# Stability band and convexity in the inverse-mass triangle

## Definitions

Three point particles with masses $m_1,m_2,m_3$ and charges $+e,-e,-e$ move nonrelativistically and interact by Coulomb forces alone. Reversing all three signs leaves the Hamiltonian unchanged, so the charges $(-,+,+)$ are covered as well. In both cases particle 1 is the one whose charge differs from that of the other two. Spin is left out, and no exchange symmetry is imposed on the wave functions.

The normalised inverse masses are

$$a_i=\frac{M}{m_i},\qquad \frac1M=\frac1{m_1}+\frac1{m_2}+\frac1{m_3},\qquad a_1+a_2+a_3=1 .$$

They are the barycentric coordinates of a point $a$ in a triangle. A zero coordinate stands for an infinite mass. The three corners, where two masses are infinite, are excluded, and the remaining set is convex. The asymmetry of the two like charges is $\delta=a_3-a_2$, so that $a_2=(1-a_1-\delta)/2$ and $a_3=(1-a_1+\delta)/2$. The median $\delta=0$ carries the symmetric ions.

Lengths are measured in units of $4\pi\varepsilon_0\hbar^2/(Me^2)$, momenta in units of $\hbar$ divided by this length, and energies in units of $E_M=(M/m_e)E_h$, where $m_e$ is the electron mass and $E_h$ the Hartree energy. Let $\mathbf x=\mathbf r_2-\mathbf r_1$ and $\mathbf y=\mathbf r_3-\mathbf r_1$ have the conjugate momenta $\mathbf p$ and $\mathbf q$. At zero total momentum the particles have momenta $\mathbf p_1=-\mathbf p-\mathbf q$, $\mathbf p_2=\mathbf p$ and $\mathbf p_3=\mathbf q$. The internal Hamiltonian is $H(a)=T(a)+V$, with

$$T(a)=\tfrac12\left[a_1(\mathbf p+\mathbf q)^2+a_2p^2+a_3q^2\right],\qquad V=-\frac1x-\frac1y+\frac1{|\mathbf x-\mathbf y|}. \tag{1}$$

The quadratic form in brackets has the determinant $a_1a_2+a_1a_3+a_2a_3$ and is positive definite away from the corners. By Kato's theorem, $H(a)$ is then self-adjoint and bounded below, on a domain that does not depend on $a$. The bottom of its spectrum is denoted by $E(a)$, or by $E(a_1,\delta)$.

The atom formed by particles 1 and $j$ has the inverse reduced mass $a_1+a_j$ and the ground energy $-1/[2(a_1+a_j)]$. The repulsive pair $(2,3)$ has no bound state. By the Hunziker–van Winter–Zhislin (HVZ) theorem, the continuum of $H(a)$ begins at the lower of the two atomic energies:

$$E_{\rm th}=-\frac{1}{2\left[a_1+\min(a_2,a_3)\right]}=-\frac1{1+a_1-|\delta|}. \tag{2}$$

Hence $E\le E_{\rm th}<0$. The system is called **stable** if $E<E_{\rm th}$, in which case $E$ is a discrete eigenvalue, and **unstable** if $E=E_{\rm th}$. Its binding energy is $B=E_{\rm th}-E$.

The relative binding $g(a_1)\ge0$ of the symmetric ion is the ratio $B/|E_{\rm th}|$ on the median. Equivalently,

$$E(a_1,0)=-\frac{1+g(a_1)}{1+a_1},\qquad 0\le a_1<1. \tag{3}$$

## Statement

**(A) Concavity.** $E(a)$ is a concave function on the triangle.

**(B) Maximum on the median.** At fixed $a_1$ the energy is even in $\delta$ and takes its maximum at $a_2=a_3$:

$$E(a_1,\delta)\le-\frac{1+g(a_1)}{1+a_1}. \tag{4}$$

**(C) Stability band.** A sufficient condition for stability is

$$|a_3-a_2|<\frac{g(a_1)}{1+g(a_1)}\,(1+a_1). \tag{5}$$

Inside this band the binding energy obeys

$$B\ge\frac{1+g(a_1)}{1+a_1}-\frac1{1+a_1-|\delta|}>0. \tag{6}$$

**(D) Convexity.** The unstable points with $a_2\le a_3$ form a convex set, and so do the unstable points with $a_3\le a_2$. The two sets are mirror images of each other in the median.

A trial function, evaluated after the two derivations, shows that $g(a_1)$ is at least $g_0$ = 0.0266 for every $a_1$. The whole median is therefore stable and separates the two instability regions.

## First derivation: variational principle with scaling

**Optimising the scale.** By the Rayleigh–Ritz principle, $E(a)$ is the infimum of $\langle\psi|H(a)|\psi\rangle$ over all normalised functions $\psi(\mathbf x,\mathbf y)$ with square-integrable gradient. This class of functions is the same for all $a$. Each $\psi$ defines four numbers that do not depend on the masses,

$$\tau_i=\tfrac12\langle\psi|p_i^2|\psi\rangle\quad(i=1,2,3),\qquad v=\langle\psi|V|\psi\rangle ,$$

and its kinetic energy is $a\cdot\tau=a_1\tau_1+a_2\tau_2+a_3\tau_3>0$.

For $\lambda>0$ the dilated function $\psi_\lambda=\lambda^3\psi(\lambda\mathbf x,\lambda\mathbf y)$ is normalised and belongs to the same class. The kinetic energy is quadratic in the momenta and $V$ is homogeneous of degree $-1$ in the coordinates, so

$$\langle\psi_\lambda|H(a)|\psi_\lambda\rangle=\lambda^2\,a\cdot\tau+\lambda v .$$

If $v\ge0$, this is positive for all $\lambda$. Since $E<0$, such functions can be dropped from the infimum. If $v<0$, the minimum lies at $\lambda=-v/(2\,a\cdot\tau)$ and has the value $-v^2/(4\,a\cdot\tau)$. Thus $-E$ is the supremum of $v^2/(4\,a\cdot\tau)$ over the functions with $v<0$. Taking the reciprocal gives

$$\Phi(a)\equiv-\frac1{E(a)}=\inf_{\psi:\ v<0}\ \frac{4\,a\cdot\tau}{v^2}. \tag{7}$$

The positive quantity $\Phi$ increases with $E$. Its threshold value follows from (2):

$$\Phi_{\rm th}=-\frac1{E_{\rm th}}=2\left[a_1+\min(a_2,a_3)\right]=1+a_1-|\delta|. \tag{8}$$

Therefore $\Phi\le\Phi_{\rm th}$ everywhere, and stability is equivalent to $\Phi<\Phi_{\rm th}$.

**Proof of (A).** Take two points $a$ and $a'$ of the triangle and put $a^{(s)}=(1-s)a+sa'$ with $0\le s\le1$. The expression under the infimum in (7) is linear in $a$. For each admissible $\psi$,

$$\frac{4\,a^{(s)}\cdot\tau}{v^2}=(1-s)\frac{4\,a\cdot\tau}{v^2}+s\,\frac{4\,a'\cdot\tau}{v^2}\ge(1-s)\Phi(a)+s\,\Phi(a').$$

The right side does not contain $\psi$, so the inequality survives the infimum:

$$\Phi(a^{(s)})\ge(1-s)\Phi(a)+s\,\Phi(a'). \tag{9}$$

Thus $\Phi$ is concave. The function $-1/z$ is increasing and concave for $z>0$. Using these two properties in turn,

$$E(a^{(s)})\ge-\frac1{(1-s)\Phi(a)+s\,\Phi(a')}\ge(1-s)E(a)+sE(a'),$$

which is (A).

**Proof of (B).** Replacing $\psi(\mathbf x,\mathbf y)$ by $\psi(\mathbf y,\mathbf x)$ maps the admissible class onto itself. It interchanges $\tau_2$ and $\tau_3$ and preserves $\tau_1$ and $v$. By (7), $\Phi(a_1,-\delta)=\Phi(a_1,\delta)$. The symmetric ion is the midpoint of these two mirror points, so (9) with $s=1/2$ and the definition (3) give

$$\Phi(a_1,\delta)\le\Phi(a_1,0)=\frac{1+a_1}{1+g}. \tag{10}$$

Since $E=-1/\Phi$ increases with $\Phi$, this is (4).

**Proof of (C).** By (8) and (10), the inequality $\Phi<\Phi_{\rm th}$ holds whenever

$$\frac{1+a_1}{1+g}<1+a_1-|\delta| .$$

Solving for $|\delta|$ gives $|\delta|<(1+a_1)\left[1-1/(1+g)\right]$, which is (5). Subtracting (4) from (2) gives the first inequality in (6), and the condition just written makes its right side positive.

**Proof of (D).** In the half triangle $a_2\le a_3$, the threshold function $\Phi_{\rm th}=2(a_1+a_2)$ is linear. Let $a$ and $a'$ be unstable points of this half, so that $\Phi=\Phi_{\rm th}$ at both. The segment between them stays in the same half, and (9) gives

$$\Phi(a^{(s)})\ge(1-s)\Phi_{\rm th}(a)+s\,\Phi_{\rm th}(a')=\Phi_{\rm th}(a^{(s)}).$$

The opposite inequality holds at every point, so the two sides are equal and $a^{(s)}$ is unstable. Interchanging the labels 2 and 3 gives the result for the other half.

## Second derivation: perturbation theory along lines

**Slope and curvature of a bound level.** Equation (1) and the first form of (2) also apply to unnormalised triples of non-negative $a_i$ with at most one zero entry. Along a straight line $a+tw$ of such triples,

$$H(t)=H(0)+tW,\qquad W=\tfrac12\left[w_1(\mathbf p+\mathbf q)^2+w_2p^2+w_3q^2\right].$$

The kinetic form is positive definite, and the Coulomb terms have relative bound zero with respect to it. Hence $W$ is bounded relative to $H(t)$, and the perturbation theory of Rellich and Kato applies. It shows first that $E(t)$ is continuous, so the stable values of $t$ form an open set. At a stable value, $E$ is an isolated eigenvalue. By the Perron–Frobenius theorem for Schrödinger operators it is nondegenerate and has a positive eigenfunction $\psi$. Both $E$ and the normalised $\psi$ are then analytic in $t$.

Let a dot denote $d/dt$. Differentiating $(H-E)\psi=0$ gives

$$(H-E)\dot\psi=-(W-\dot E)\psi .$$

The scalar product with $\psi$ yields the Hellmann–Feynman relation

$$\dot E=\langle\psi|W|\psi\rangle. \tag{11}$$

The vector $\chi=(W-\dot E)\psi$ is therefore orthogonal to $\psi$. So is $\dot\psi$, because $\psi$ is real and normalised. Let $R$ be the inverse of $H-E$ on the subspace orthogonal to $\psi$. The spectrum of $H$ on that subspace, discrete and continuous, lies above $E$ and is separated from it by a gap. Hence $R$ is bounded and positive, and $\dot\psi=-R\chi$. Differentiating (11) gives

$$\ddot E=2\langle\dot\psi|W|\psi\rangle=2\langle\dot\psi|\chi\rangle=-2\langle\chi|R|\chi\rangle\le0. \tag{12}$$

This is twice the second-order energy coefficient, and it holds at every stable point of the line.

**Proof of (A).** A line may contain unstable points, where (12) is not available. At such points the threshold supplies the needed inequality. Each atomic energy in (2) satisfies

$$\frac{d^2}{dt^2}\left[-\frac1{2(a_1+a_j)}\right]=-\frac{(w_1+w_j)^2}{(a_1+a_j)^3}\le0,$$

with $a_1+a_j$ taken at the running point. The lesser of two concave functions is concave, so $E_{\rm th}(t)$ is concave.

It follows that at each interior point $t$ of a segment, for all sufficiently small $h>0$,

$$E(t-h)+E(t+h)\le2E(t). \tag{13}$$

At a stable point, (13) results from (12), which holds in a neighbourhood. At an unstable point it results from

$$E(t-h)+E(t+h)\le E_{\rm th}(t-h)+E_{\rm th}(t+h)\le2E_{\rm th}(t)=2E(t).$$

Suppose now that $E$ fell below its chord somewhere on a segment. The difference $D(t)$ between $E$ and the chord is continuous and vanishes at both ends, so it would have a negative minimum in the interior. Let $t_*$ be the smallest $t$ at which this minimum is reached. Then $D(t_*-h)>D(t_*)$ and $D(t_*+h)\ge D(t_*)$. The chord is linear in $t$, so the sum of these inequalities contradicts (13). Thus $E$ lies on or above each of its chords, which is (A).

**Proof of (B).** Start on the median and choose $w=(0,-\tfrac12,\tfrac12)$. Then $a_1$ is fixed, $t=\delta$, and

$$W=\tfrac14\left(q^2-p^2\right).$$

The unitary operator $P$ that interchanges $\mathbf x$ and $\mathbf y$ commutes with $H(0)$ and satisfies $PWP=-W$. Hence $PH(\delta)P=H(-\delta)$, and $E$ is even in $\delta$.

If $g=0$, then $E(\delta)\le E_{\rm th}(\delta)\le E_{\rm th}(0)=E(0)$ by (2). This is (4), and the band (5) is empty.

If $g>0$, the symmetric ion is stable. Its ground state is nondegenerate and positive, so $P\psi=\psi$. The first-order shift (11) then equals its own negative, and $\dot E(0)=0$. A concave function lies on or below its tangent, and this tangent is horizontal. Hence $E(\delta)\le E(0)$, which is (4).

**Proof of (C).** Let $g>0$ and follow the bound level from $\delta=0$ towards positive $\delta$. As long as it stays below the threshold, (12) can be integrated twice with $\dot E(0)=0$:

$$E(\delta)=-\frac{1+g}{1+a_1}-2\int_0^\delta(\delta-t)\,\langle\chi|R|\chi\rangle_t\,dt. \tag{14}$$

If the level stays below the threshold up to the boundary of the triangle, nothing remains to be shown. Otherwise there is a first unstable value $\delta_c>0$, because the unstable values form a closed set. The integral in (14) is non-negative, and $E$ is continuous at $\delta_c$. Therefore

$$-\frac1{1+a_1-\delta_c}=E(\delta_c)\le-\frac{1+g}{1+a_1}.$$

This rearranges to $\delta_c\ge g(1+a_1)/(1+g)$. The level cannot reach the continuum inside the band, and evenness extends the conclusion to negative $\delta$. Subtracting (14) from (2) and dropping the integral gives (6).

**Proof of (D).** For $c>0$, the change of variables $\mathbf x\to c\mathbf x$, $\mathbf y\to c\mathbf y$ turns $H(ca)$ into $H(a)/c$. Thus $E(ca)=E(a)/c$, and (2) scales in the same way. Stability is therefore determined by the ratios of the $a_i$.

Let $a$ and $a'$ be unstable points with $a_2\le a_3$ and $a_2'\le a_3'$. Put $\sigma=a_1+a_2$ and $\sigma'=a_1'+a_2'$, and consider the segment

$$\hat a(t)=(1-t)\frac a\sigma+t\,\frac{a'}{\sigma'},\qquad0\le t\le1 .$$

On it $\hat a_1+\hat a_2=1$ and $\hat a_2\le\hat a_3$, so the threshold has the constant value $-1/2$. The binding energy $B(t)=-\tfrac12-E(t)$ is continuous, non-negative and zero at both ends.

Suppose that $B$ were positive somewhere, and take a maximal open interval on which it is positive. At the ends of that interval $B=0$, and inside it (12) gives $\ddot B\ge0$. A convex function that vanishes at both ends of an interval cannot be positive between them. This contradiction shows that all points $\hat a(t)$ are unstable.

Finally, each point of the segment from $a$ to $a'$ in the triangle is a positive multiple of one of these points:

$$(1-s)a+sa'=c\,\hat a(t),\qquad c=(1-s)\sigma+s\sigma',\qquad t=\frac{s\sigma'}{c}.$$

It is therefore unstable too. Interchanging the labels 2 and 3 completes the proof.

## What each route assumes

**Common premises.** Both routes use the Hamiltonian (1), which is linear in the inverse masses and has a mass-independent potential. Both require that at most one mass be infinite, and both take the threshold (2) from the HVZ theorem. The symmetry of $V$ under the interchange of particles 2 and 3 enters (B), (C) and the mirror relation in (D). It is not used in the proof of concavity, or in the proof that a given instability region is convex.

**The variational route** uses the Rayleigh–Ritz principle on a mass-independent class of functions. It uses the homogeneity of the Coulomb potential from the outset, to reach (7). It needs no eigenfunction, no spectral gap and no derivative of $E$, so it treats stable and unstable points alike. Besides (A) to (D), it proves the concavity of $-1/E$, from which (A) was deduced.

**The perturbative route** uses the relative boundedness of $W$, which gives the continuity of $E$ and the analyticity of an isolated level. It also uses the nondegeneracy and positivity of the ground state at stable points. It needs the concavity of the threshold to pass through unstable points, and it uses the scaling of the three-body Hamiltonian in the proof of (D). It employs no trial function. Besides (A) to (D), it gives the curvature (12), and in (14) it expresses the amount by which the energy lies below the bound (4).

## An explicit band

The factor $g/(1+g)$ increases with $g$, so any lower bound on $g$ may be inserted in (5) and (6). On the median the kinetic energy is

$$T=\frac{1+a_1}{4}\left(p^2+q^2\right)+a_1\,\mathbf p\cdot\mathbf q .$$

With the normalised orbitals $\varphi_\alpha(r)=(\alpha^3/\pi)^{1/2}e^{-\alpha r}$, take the trial function

$$\psi\propto\varphi_\alpha(x)\varphi_\beta(y)+\varphi_\beta(x)\varphi_\alpha(y).$$

Its gradients with respect to $\mathbf x$ and $\mathbf y$ point along $\mathbf x$ and $\mathbf y$. Their scalar product is proportional to the cosine of the angle between these vectors and integrates to zero, so $\langle\mathbf p\cdot\mathbf q\rangle=0$.

The one-particle integrals are

$$S=\langle\varphi_\alpha|\varphi_\beta\rangle=\frac{8(\alpha\beta)^{3/2}}{(\alpha+\beta)^3},\qquad\langle\varphi_\alpha|\tfrac12p^2|\varphi_\beta\rangle=\frac{\alpha\beta}2S,\qquad\langle\varphi_\alpha|r^{-1}|\varphi_\beta\rangle=\frac{\alpha+\beta}2S .$$

The density $\varphi_\alpha^2$ produces the potential $[1-(1+\alpha r)e^{-2\alpha r}]/r$. Integrating this against $\varphi_\beta^2$ gives the direct repulsion

$$J(\alpha,\beta)=\frac{\alpha\beta\,(\alpha^2+3\alpha\beta+\beta^2)}{(\alpha+\beta)^3}.$$

Since $\varphi_\alpha\varphi_\beta=S\varphi_\gamma^2$ with $\gamma=(\alpha+\beta)/2$, the exchange repulsion is $S^2J(\gamma,\gamma)=5S^2(\alpha+\beta)/16$.

Equation (7) already optimises the overall scale, so set $\alpha+\beta=1$ and write $u=\alpha\beta$. Then $S^2=64u^3$. Adding the direct and exchange terms and dividing by $1+S^2$ gives

$$K\equiv\tfrac12\langle p^2+q^2\rangle=\frac{\tfrac12-u+64u^4}{1+64u^3},\qquad v=-1+\frac{u(1+u)+20u^3}{1+64u^3}.$$

The choice $u=1/6$ gives $K$ = 0.2952 and $v$ = −0.7786. The kinetic energy is $(1+a_1)K/2$, so (7) yields $\Phi(a_1,0)\le2(1+a_1)K/v^2$. Comparison with $\Phi(a_1,0)=(1+a_1)/(1+g)$ cancels the factor $1+a_1$:

$$g(a_1)\ge g_0=\frac{v^2}{2K}-1 .$$

Thus $g_0$ = 0.0266, and every system with $|\delta|/(1+a_1)$ below 0.0259 is stable.

The scaled energy $(1+a_1)E$ lies on or below both the threshold (2) and the bound (4) with $g_0$, which are plotted against $|\delta|/(1+a_1)$ and in these variables are the same for every $a_1$. The threshold falls from $-1$ on the median and crosses the constant bound $-(1+g_0)$ at the band edge 0.0259. To the left of the crossing the gap between the two curves is the lower bound (6) on the binding energy, while to the right this bound leaves stability undecided.

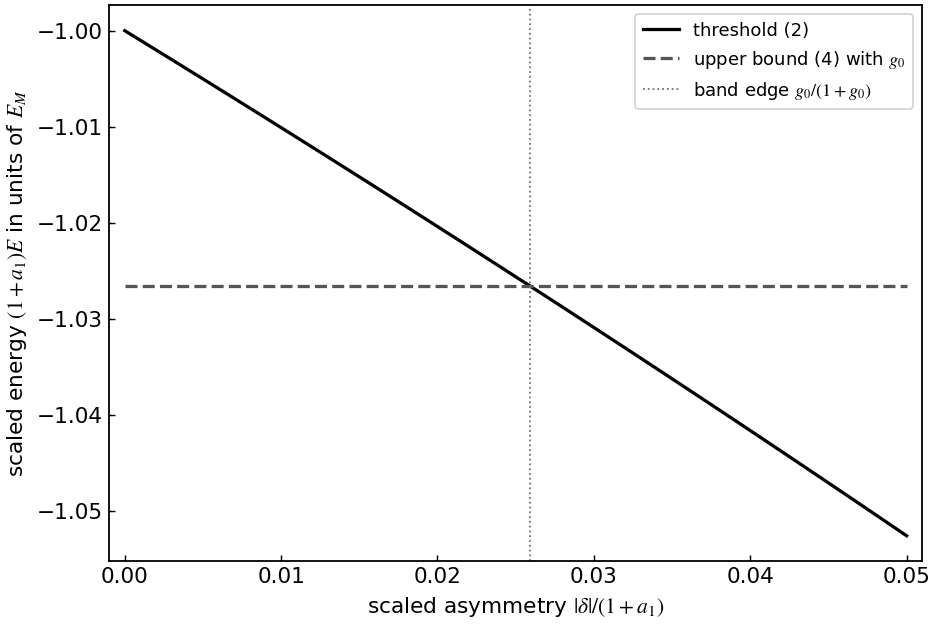

For $m_2\ge m_3$, condition (5) can be written as $\delta<g\,(1+a_1-\delta)=2g\,(a_1+a_2)$. Replacing $g$ by $g_0$ and dividing by $M$ gives a sufficient condition in terms of the masses themselves:

$$\frac1{m_3}-\frac1{m_2}<2g_0\left(\frac1{m_1}+\frac1{m_2}\right). \tag{15}$$

## Applications

**The muonium hydride ion $(p,\mu^+,e^-)$.** Particle 1 is the electron, particle 2 the proton, of mass $m_p$, and particle 3 the muon. The muon is modelled as a point charge that does not decay, with an assumed mass of 207 electron masses. The numbers below belong to this model. The proton is the heavier positive particle, so the threshold is a hydrogen atom plus a free muon.

| Quantity | Value |
|---|---|
| $a_1$ | 0.99465 |
| $a_2$ | 5.42 × 10⁻⁴ |
| $a_3$ | 0.00481 |
| Asymmetry $\delta$ | 0.00426 |
| Half-width $g_0(1+a_1)/(1+g_0)$ of the explicit band | 0.0517 |
| Energy unit $E_M$ | 27.07 eV |
| Threshold (2) | -13.598 eV |
| Upper bound (4) on the energy, with $g_0$ | -13.930 eV |

The half-width is 12.1 times the asymmetry, so the ion is stable. By (6), its binding energy is at least 0.33 eV.

The conclusion extends over a range of values of $m_3$. For $m_3\le m_p$, condition (15) holds when $m_3$ exceeds 18.6 electron masses. For $m_3>m_p$ the labels 2 and 3 are interchanged, and (15) holds because $m_e/m_p<2g_0$. Varying $m_3\le m_p$ at fixed $m_1$ and $m_2$ keeps the ratio $a_2/a_1$ fixed and traces a straight segment in one half of the triangle. By (D), any unstable values of $m_3$ form a single interval, which lies at or below the mass just found.

**An exciton at an ionised donor.** Consider a model semiconductor with isotropic parabolic bands, effective masses $m_e^*$ and $m_h^*$, and a constant permittivity. The permittivity changes the units of length and energy and leaves the form of (1) unchanged. The electron is particle 1, the fixed positive donor is particle 2, and the hole is particle 3. The system then lies on the edge $a_2=0$, and its threshold is a neutral donor plus a free hole. Condition (15) reduces to $m_e^*/m_h^*<2g_0$, so the complex is bound for mass ratios below 0.0532. By (D), any mass ratios at which it is unstable form a single interval at or above this value.